A model filament of oxygen vacancies in HfO₂ joins two electrodes. Its conductance at low temperature and small voltage is $(2e^2/h)\,T$, where $T$ sums the transmission of two incoming electron waves. The filament should conduct at least $2e^2/h$. You may choose the contact hopping $t_c$, but all site energies may shift together by an unknown amount. The energies and hoppings are round values, so the answers hold within this model.

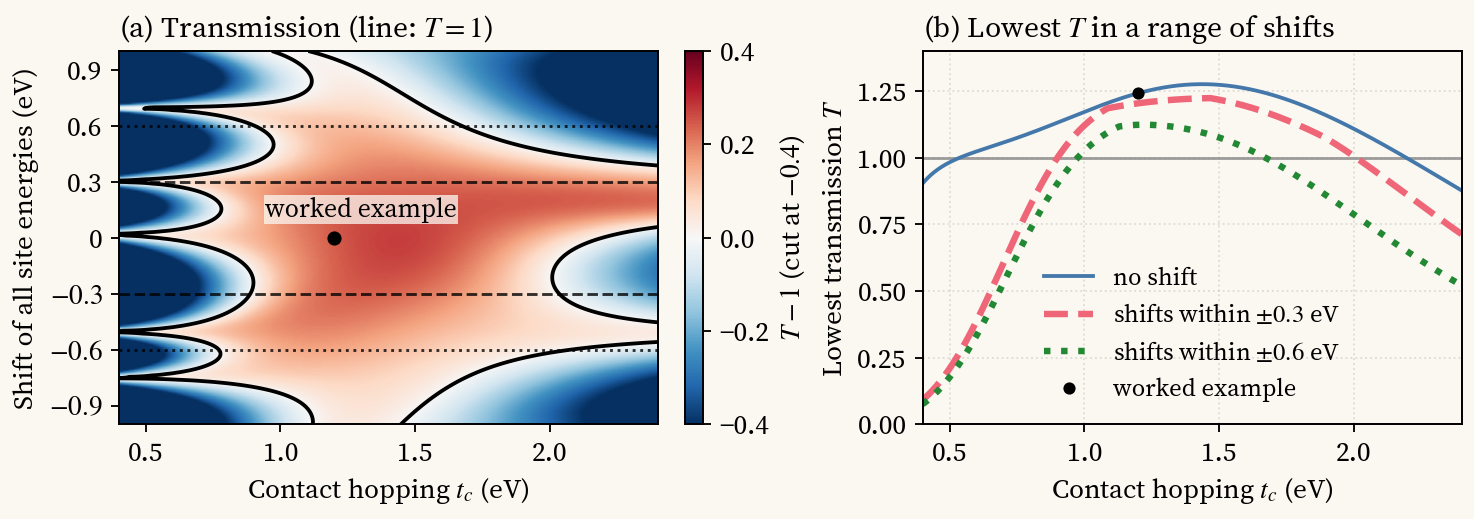

**1. The common shift may reach 0.6 eV either way. Which $t_c$ leaves most room for error?**

In (b), the dotted curve is above the grey line from about 1.0 to 1.7 eV. Aim midway, near 1.35 eV: $t_c$ may then miss by about 0.35 eV.

**2. With no shift, $t_c=0.6$ eV also passes. Why reject it?**

In (a), that point sits on a narrow finger of $T>1$, and a small shift leads off it. Weak contacts give sharp resonances: the contact broadening grows as $t_c^2$, so 1.2 eV makes it four times larger.

**3. Your contacts are fixed at 2.4 eV, but a gate can shift all sites together. Where do you set it?**

Two reddish strips reach the right edge of (a). Choose the middle of the wider, near +0.2 eV: its black borders are about 0.3 eV apart, leaving roughly 0.15 eV either way.